Latent plasma damage as a truncated Weibull lifetime

A gate dielectric that survives plasma processing has already used part of its charge to breakdown. The following problems derive the lifetime distribution of such survivors and apply it to a model of 3 nm SiON gates.

Conventions. All charges q are charges per gate area. They are counted by the damage they do: one unit of q creates the same damage whether it flows during plasma processing or later. Damage does not anneal. A gate that breaks down during processing is detected and removed. The symbol F denotes the fraction of the surviving gates that has failed after a later charge q, and ln is the natural logarithm.

Problem 1. From defects to a Weibull distribution

A film is divided into N columns of n cells each. Every cell becomes defective at its own random charge, independently of the others, and stays defective. The probability that a given cell is defective after charge q is λ = (q/q_d)^a, for q ≤ q_d. The film breaks down when all n cells of at least one column are defective. Find the survival probability S(q) for large N. Evaluate the shape and scale for a film of thickness 3 nm and gate area 10⁶ nm², with an assumed cell edge of 1 nm, an assumed exponent a = 0.5 and an assumed cell charge q_d = 10⁵ C/cm².

Solution. The n cells of one column are independent, so the column is fully defective with probability λ^n. The film survives if none of its N columns is fully defective:

S(q) = (1 − λ^n)^N.

Write u = Nλ^n. At fixed u and growing N,

N ln(1 − u/N) = −u − u²/(2N) − … → −u,

and therefore S = exp(−u). Inserting λ gives

u = N (q/q_d)^(an) = (q/Q)^b, with b = an and Q = q_d N^(−1/b).

This is a Weibull distribution:

S(q) = exp[−(q/Q)^b].

The shape b counts the cells in a column, weighted by the exponent a. The scale Q decreases with gate area, because a larger gate offers more columns.

For the model film, n = 3 and N = 1.00 × 10⁶. The shape is b = 3/2 and the scale is Q = 10 C/cm². The large-N form of S is used from here on.

Problem 2. The distribution of the survivors

Plasma processing passes a charge q0 through every gate. (a) Find the fraction F(q) of the survivors that fails by a later charge q. (b) Find the probability density of the later breakdown charge at q = 0, and compare it with that of a gate without plasma exposure for b > 1. (c) Show that several plasma steps act through their total charge.

Solution. (a) Let X be the total charge at which a gate breaks down. A survivor has X > q0, and it has failed by the later charge q if X ≤ q0 + q. The definition of conditional probability gives

F(q) = P(X ≤ q0 + q | X > q0) = [S(q0) − S(q0 + q)]/S(q0) = 1 − S(q0 + q)/S(q0).

With the Weibull form of S,

F(q) = 1 − exp[(q0/Q)^b − ((q0 + q)/Q)^b].

The part of the original distribution below q0 has been cut off, the rest has been renormalised, and the origin has been moved to q0. The result is a truncated Weibull distribution. It contains the same Q and b as the original one, and q0 is its one new parameter.

(b) Differentiation gives the density

dF/dq = (b/Q) ((q0 + q)/Q)^(b−1) exp[(q0/Q)^b − ((q0 + q)/Q)^b].

At q = 0 the exponential equals 1, and the density is

k = (b/Q) (q0/Q)^(b−1).

For b > 1 an unexposed gate has zero density at q = 0, whereas a survivor of plasma processing has the finite density k. Latent damage thus produces failures from the very start of later use.

(c) Let two steps pass the charges q1 and q2. The survivors of the first step have the survival function S(q1 + q)/S(q1). Conditioning this function on survival of the second step gives

[S(q1 + q2 + q)/S(q1)] / [S(q1 + q2)/S(q1)] = S(q1 + q2 + q)/S(q1 + q2).

This is the result of a single step with q0 = q1 + q2. Repeating the argument covers any number of steps.

Problem 3. The linear law for early failures

For 1 < b ≤ 2, show that F is close to kq at small q, and find bounds on the error. Is q ≪ q0 a sufficient condition?

Solution. Put x = q/q0 and write F = 1 − exp(−H), where

H = (q0/Q)^b [(1 + x)^b − 1].

In these variables kq = b (q0/Q)^b x. Taylor's theorem with remainder bounds the bracket. The second derivative of (1 + x)^b is positive, and its third derivative is negative or zero for 1 < b ≤ 2. Hence

bx ≤ (1 + x)^b − 1 ≤ bx + b(b − 1)x²/2,

and, after multiplication by (q0/Q)^b,

kq ≤ H ≤ kq [1 + (b − 1)q/(2q0)].

For y ≥ 0 the exponential obeys y − y²/2 ≤ 1 − exp(−y) ≤ y. Since F increases with H, the lower bound on H gives a lower bound on F, and the upper bound on H gives an upper one:

kq (1 − kq/2) ≤ F ≤ kq [1 + (b − 1)q/(2q0)].

The linear law F ≈ kq therefore follows from two conditions, q ≪ q0 and kq ≪ 1. The first keeps the failure rate nearly constant while q flows. The second keeps the number of survivors nearly constant.

The first condition alone is not sufficient. Take b = 3/2, q0 = 16Q and q = q0/16. Then (q0/Q)^b = 64 and kq = 6, which cannot be a probability. If q0 ≤ Q, however, kq ≤ bq/q0, and for b ≤ 2 the second condition follows from the first.

Problem 4. The slope on a Weibull plot

A Weibull plot shows W = ln[−ln(1 − F)] against ln q. For b > 1, find the local slope m = dW/d ln q of the survivors and its limits. Compare their early failures with those of unexposed gates.

Solution. Since −ln(1 − F) = H, the slope is m = d ln H/d ln x. The constant factor (q0/Q)^b drops out, and

m = b x (1 + x)^(b−1) / [(1 + x)^b − 1], with x = q/q0.

For x → 0 the denominator tends to bx, so m → 1. For x → ∞ both x(1 + x)^(b−1) and the denominator grow as x^b, so m → b.

Between these limits 1 ≤ m ≤ b. For the lower bound, the mean value theorem gives (1 + x)^b − 1 = bx(1 + ξ)^(b−1) with 0 < ξ < x, which is at most bx(1 + x)^(b−1). For the upper bound, the denominator minus x(1 + x)^(b−1) equals (1 + x)^(b−1) − 1, which is not negative.

For b = 3/2 the slope takes these values:

q = q0/10: m = 1.02
q = q0: m = 1.16
q = 10 q0: m = 1.40

The plot bends at charges comparable with q0. A straight line fitted to the failures at q ≪ q0 returns a slope near 1 and misses the shape b of the film.

For unexposed gates −ln(1 − F) equals (q/Q)^b. The ratio of H to this quantity is

[(1 + x)^b − 1]/x^b → b (q0/q)^(b−1) for x → 0.

When both failed fractions are small, this is also their ratio. It grows without limit as q/q0 → 0, so the relative penalty is greatest for the earliest failures.

Problem 5. Lifetime and plasma budget

Let b > 1. (a) Find the later charge q_p at which a fraction p of the survivors has failed, and show that it is smaller than for unexposed gates. (b) A later charge q must not cause more than a fraction p of failures. Show that there is one largest permissible q0, provided unexposed gates meet the requirement with a margin, and enclose it between simple bounds.

Solution. (a) Put L = −ln(1 − p). The condition F(q_p) = p becomes

((q0 + q_p)/Q)^b = (q0/Q)^b + L,

and hence

q_p = [q0^b + L Q^b]^(1/b) − q0.

For q0 = 0 this reduces to Q L^(1/b). To compare the two cases, consider (q0 + q)^b − q0^b and q^b as functions of q. Both vanish at q = 0. For q0 > 0 the first has the larger derivative, since b(q0 + q)^(b−1) > bq^(b−1). Thus H exceeds (q/Q)^b at every q > 0, and exposed gates reach the fraction p at a smaller charge. Moreover, convexity gives H ≥ kq, so q_p ≤ L/k.

(b) At fixed q the derivative of H with respect to q0 is

(b/Q^b) [(q0 + q)^(b−1) − q0^(b−1)] > 0.

H therefore rises with q0. It starts at (q/Q)^b, which is below L if unexposed gates meet the requirement with a margin. It grows without limit, because H ≥ kq and k grows without limit. It therefore equals L at one value q0,max.

By the mean value theorem, H lies between b q q0^(b−1)/Q^b and b q (q0 + q)^(b−1)/Q^b. Setting H = L and solving both inequalities for q0 gives

U − q ≤ q0,max ≤ U, with U = Q [L Q/(b q)]^(1/(b−1)).

The width of this interval is the later charge q itself.

Problem 6. Model gates of 3 nm SiON

Take the film of Problem 1, with b = 3/2 and Q = 10 C/cm². An antenna with 500 times the gate area collects an assumed net plasma current density of 2 × 10⁻⁵ A/cm² for 20 s, and all of this current flows through the gate. In service the gate carries an assumed constant leakage of 10⁻⁸ A/cm². Each unit of service charge does an assumed fraction r = 0.002 of the damage done by a unit of plasma charge. The service time is 3 × 10⁸ s, and the permitted failed fraction is p = 10⁻⁴.

Find the loss during processing, the failures in service, the lifetime at fraction p and the largest permissible antenna ratio.

Solution. Charge conservation multiplies the plasma current density by the antenna ratio:

q0 = 500 × 2 × 10⁻⁵ A/cm² × 20 s = 0.200 C/cm².

The fraction lost during processing is

1 − exp[−(q0/Q)^b] = 0.00282.

In service the damage-equivalent charge is q = rJt, where J is the leakage current density and t the time. At the end of service,

q = 0.00600 C/cm², and q/q0 = 0.0300.

The initial failure density from Problem 2 is

k = (b/Q)(q0/Q)^(1/2) = 0.0212 cm²/C.

The linear law gives F ≈ kq = 1.27 × 10⁻⁴, and the full truncated distribution gives F = 1.28 × 10⁻⁴. The bounds of Problem 3 limit the relative deviation of F from kq to the range from −6.4 × 10⁻⁵ to +0.0075. Unexposed gates would have a failed fraction of 1.47 × 10⁻⁵. Plasma exposure thus multiplies the service failures by 8.72.

The lifetime at fraction p is t_p = q_p/(rJ), with q_p from Problem 5:

unexposed gates: t_p = 1.08 × 10⁹ s
survivors of plasma processing: t_p = 2.34 × 10⁸ s

The unexposed gates meet the required service time, and the survivors miss it. Removing the gates that broke during processing does not restore the original lifetime, because every remaining gate has already carried q0.

The survivors cross the permitted fraction p shortly before the required service time and the unexposed gates only after it; at long times the survivors leave the linear law and approach the curve of the unexposed gates. Plotted is the failed fraction F against the service time t on logarithmic axes, with q0 = 0.200 C/cm² for the survivors and with b = 3/2, Q = 10 C/cm², J = 10⁻⁸ A/cm² and r = 0.002 held fixed.

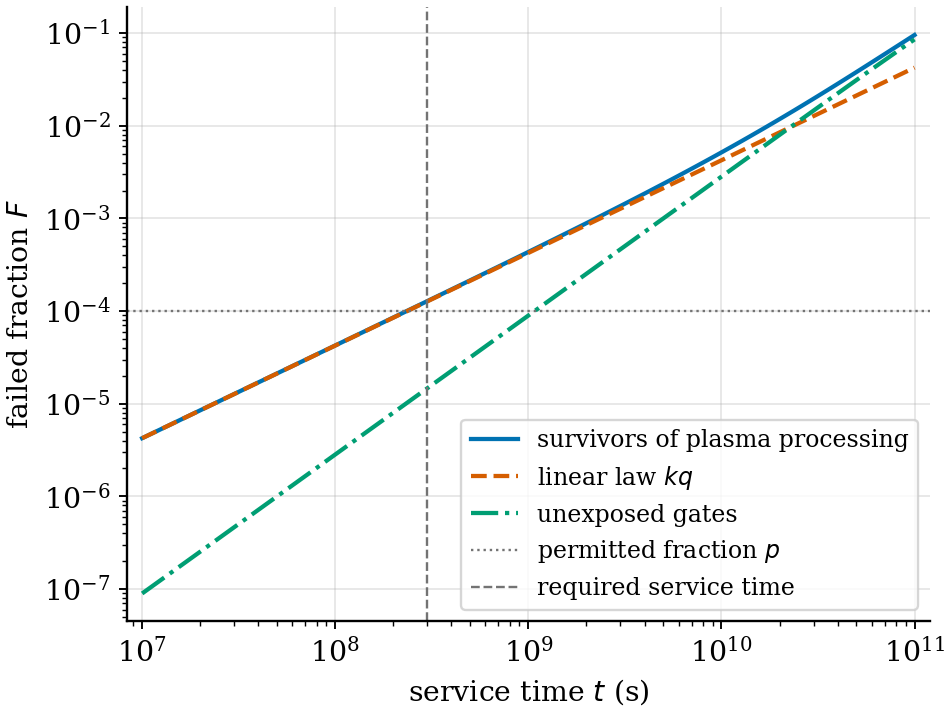

For the budget, the bounds of Problem 5 place q0,max between 0.117 and 0.123 C/cm². Numerical solution of H = L gives

q0,max = 0.120 C/cm².

At the same plasma current density and exposure time, q0 is proportional to the antenna ratio. The largest permissible ratio is therefore

q0,max/(2 × 10⁻⁵ A/cm² × 20 s) = 301.

These values belong to the model with its assumed parameters. Its central result is the distribution

F(q) = 1 − exp[(q0/Q)^b − ((q0 + q)/Q)^b],

with early failures F ≈ (b/Q)(q0/Q)^(b−1) q when q ≪ q0 and kq ≪ 1. For b = 3/2 their number grows as the square root of the plasma charge and in proportion to the later charge.